# Two electrons, two sites

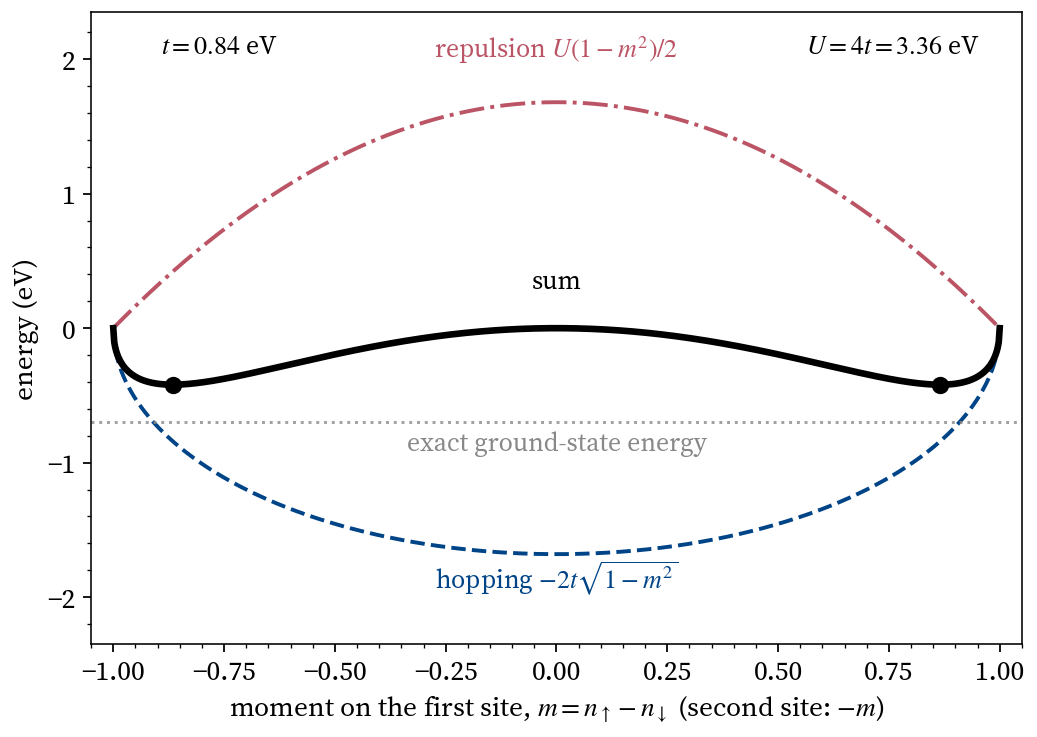

Two electrons of opposite spin share two sites in a model. Hopping between sites has strength $t$; sharing a site costs $U$. In the mean-field approximation, each electron feels only the other's average position. The moment $m$ is the average spin-up minus spin-down occupation of the first site.

**Exercise**

1. Which $m$ does each coloured curve favour?
2. Going from $m=0$ to the right-hand dot, what does hopping lose and repulsion save?
3. Why does the minimum stop short of $m=1$?
4. How much energy does mean field miss? The exact ground state has zero average moment on each site. How can its electrons still avoid each other?

**Solution**

1. Hopping favours $m=0$, repulsion $m=\pm1$.
2. The blue curve rises from about $-1.7$ to $-0.8$ eV, losing 0.9 eV. The red one falls from 1.7 to 0.4 eV, saving 1.3 eV. The net gain is 0.4 eV, the depth of the black minimum.
3. Near $m=1$ the blue curve becomes vertical, while the red slope stays finite. The last bit of separation costs more than it saves.
4. From dot to dotted line: about 0.3 eV. The exact state combines up–down and down–up arrangements equally. The electrons' positions are correlated, without either spin owning a site.

The run behind this took 4.7 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
